# The K shell of tungsten in a weakly screened Coulomb potential

## Problem

Model a K-shell (1s) electron of tungsten, $Z$ = 74, as one Dirac electron of mass $m$ around a fixed point nucleus. The other electrons enter through the static potential energy

$$V(r)=-\frac{K\,e^{-\lambda r}}{r},\qquad K=Z\alpha\hbar c .$$

The screening length $1/\lambda$ = 10 pm is an assumed parameter, so the screened results belong to this model. Use $mc^2$ = 510.999 keV, $\hbar c$ = 197.327 keV pm and the fine-structure constant $\alpha$, with $1/\alpha$ = 137.036. The energy $E$ includes the rest energy, and the binding energy is $B=mc^2-E$.

1. Derive the virial relation for a Dirac bound state.
2. Find the unscreened 1s energy and the moments $\langle r\rangle$ and $\langle r^2\rangle$.
3. Find the screened binding energy through order $\lambda^3$.
4. Evaluate both terms of the virial relation for the screened level.

## Solution

### 1. The virial relation

The Hamiltonian is

$$H=c\,\boldsymbol{\alpha}\cdot\mathbf p+\beta mc^2+V(r),$$

where $\boldsymbol\alpha$ and $\beta$ are the Dirac matrices; $\beta$ is $+1$ on the upper two components and $-1$ on the lower two. From $[x_i,p_j]=i\hbar\delta_{ij}$,

$$[H,\mathbf r\cdot\mathbf p]=-i\hbar\left(c\,\boldsymbol\alpha\cdot\mathbf p-r\frac{dV}{dr}\right).$$

In a normalised bound eigenstate for which these expectation values are finite, the commutator averages to zero. Hence $\langle c\,\boldsymbol\alpha\cdot\mathbf p\rangle=\langle r\,dV/dr\rangle$, and $E=\langle H\rangle$ becomes

$$E=mc^2\langle\beta\rangle+\left\langle V+r\frac{dV}{dr}\right\rangle .\tag{1}$$

For our potential, $V+r\,dV/dr=d(rV)/dr=K\lambda e^{-\lambda r}$, so

$$E=mc^2\langle\beta\rangle+K\lambda\langle e^{-\lambda r}\rangle .\tag{2}$$

### 2. The unscreened level

Write the upper and lower components as $P(r)/r$ and $iQ(r)/r$ times normalised spin-angle functions. For an $s_{1/2}$ state the Dirac equation reduces to

$$\hbar c\left(P'-\frac Pr\right)=(E-V+mc^2)\,Q,$$

$$\hbar c\left(Q'+\frac Qr\right)=(mc^2+V-E)\,P .$$

Set $V=-K/r$ and try $P\propto r^\gamma e^{-r/a}$ with $Q=-\eta P$. Matching the $1/r$ terms gives

$$1-\gamma=\eta Z\alpha,\qquad \eta(1+\gamma)=Z\alpha ,$$

and matching the constant terms gives

$$\frac{\hbar c}{a}=\eta\,(mc^2+E),\qquad \frac{\eta\hbar c}{a}=mc^2-E .$$

The first pair yields $\gamma^2=1-(Z\alpha)^2$ and $\eta^2=(1-\gamma)/(1+\gamma)$. The second yields $\eta^2=(mc^2-E)/(mc^2+E)$. For $Z\alpha<1$, taking the positive root so that $P$ vanishes at the origin,

$$\gamma=\sqrt{1-(Z\alpha)^2},\qquad E_D=\gamma mc^2,\qquad a=\frac{\hbar c}{Z\alpha\,mc^2}.$$

Let the subscript 0 denote averages in this state. Then $\langle\beta\rangle_0=(1-\eta^2)/(1+\eta^2)=\gamma$, in agreement with Eq. (2) at $\lambda=0$.

The radial density $P^2+Q^2$ is proportional to $r^{2\gamma}e^{-2r/a}$. Its moments are ratios of gamma functions, $\langle r^n\rangle_0=(a/2)^n\,\Gamma(2\gamma+1+n)/\Gamma(2\gamma+1)$, so

$$\langle r\rangle_0=\frac{2\gamma+1}{2}\,a,\qquad \langle r^2\rangle_0=\frac{(2\gamma+1)(\gamma+1)}{2}\,a^2 .$$

For tungsten:

- $Z\alpha$ = 0.54000, $\gamma$ = 0.84166 and $K$ = 106.56 keV pm
- $E_D$ = 430.089 keV, so the unscreened binding energy is $B_D$ = 80.910 keV
- $a$ = 0.7151 pm, $\langle r\rangle_0$ = 0.9594 pm and $\langle r^2\rangle_0$ = 1.264 pm²

### 3. The screened level

We treat screening as a perturbation under the premise $\lambda a\ll1$; here $\lambda a$ = 0.0715. Expanding the potential,

$$V=-\frac Kr+K\lambda-\frac12K\lambda^2r+\frac16K\lambda^3r^2-\dots$$

The term $K\lambda$ is a constant, which shifts the energy and leaves the state unchanged. The state therefore first changes at order $\lambda^2$, and $\langle r^n\rangle=\langle r^n\rangle_0+O(\lambda^2)$.

At fixed angular quantum numbers the level is nondegenerate, so the Hellmann–Feynman theorem applies:

$$\frac{dE}{d\lambda}=\left\langle\frac{\partial V}{\partial\lambda}\right\rangle=K\langle e^{-\lambda r}\rangle=K\left[1-\lambda\langle r\rangle_0+\frac12\lambda^2\langle r^2\rangle_0+O(\lambda^3)\right].\tag{3}$$

Integrating from $\lambda=0$ gives

$$E=E_D+K\lambda-\frac12K\lambda^2\langle r\rangle_0+\frac16K\lambda^3\langle r^2\rangle_0+O(\lambda^4).\tag{4}$$

With $K\lambda$ = (106.56 keV pm)/(10 pm) = 10.656 keV, the corrections are:

| Order | Factor multiplying $K\lambda$ | Contribution to $E$ (keV) |
|---|---|---|
| $\lambda$ | 1 | 10.656 |
| $\lambda^2$ | $-\lambda\langle r\rangle_0/2$ = −0.04797 | -0.511 |
| $\lambda^3$ | $\lambda^2\langle r^2\rangle_0/6$ = 0.00211 | 0.022 |

Screening raises the level by 10.167 keV, to $E$ = 440.256 keV. The model's binding energy is

**$B$ = 70.74 keV.**

As a check, expand $P$ and $Q$ each in the six functions $r^{\gamma+j}e^{-r/a}$, $j=0,\dots,5$, and diagonalise the radial equations with the full screened potential. The lowest positive eigenvalue gives $B$ = 70.75 keV. It differs from the result of Eq. (4) by 1.9 eV, less than the cubic term.

The check of Eq. (4) against the diagonalisation is extended in the figure to other screening lengths, with $Z$ = 74 held fixed and the series cut off after the linear, quadratic and cubic terms in turn. At the assumed $1/\lambda$ = 10 pm the linear term already gives nearly all of the drop from $B_D$. At shorter screening lengths, where $\lambda a$ is no longer small, the curves separate: the successive orders fall alternately below and above the diagonalisation result, each closer than the last.

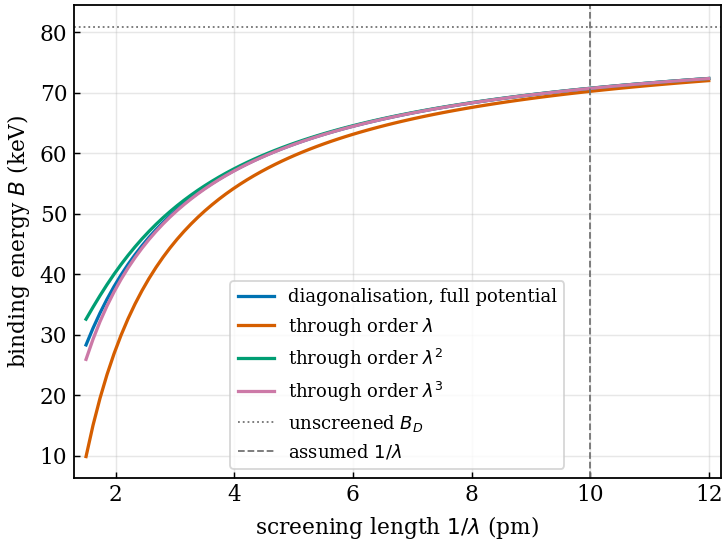

### 4. The virial balance

By Eq. (3), the last term of Eq. (2) equals $\lambda\,dE/d\lambda$. Thus $mc^2\langle\beta\rangle=E-\lambda\,dE/d\lambda$, in which the linear term cancels:

$$mc^2\langle\beta\rangle=E_D+\frac12K\lambda^2\langle r\rangle_0-\frac13K\lambda^3\langle r^2\rangle_0+O(\lambda^4).\tag{5}$$

Through third order, $mc^2\langle\beta\rangle$ = 430.55 keV and $K\lambda\langle e^{-\lambda r}\rangle$ = 9.70 keV. These add up to $E$ = 440.26 keV.

The probability in the lower components is $(1-\langle\beta\rangle)/2$. Screening reduces it from 7.92% to 7.87%.

The averages in Eq. (2) must be taken in the screened state. Inserting the Coulomb state would give $E_D+K\lambda-K\lambda^2\langle r\rangle_0+\dots$, with twice the correct quadratic term. The second-order rise of $mc^2\langle\beta\rangle$ in Eq. (5), 0.511 keV, restores the coefficient $-1/2$ of Eq. (4).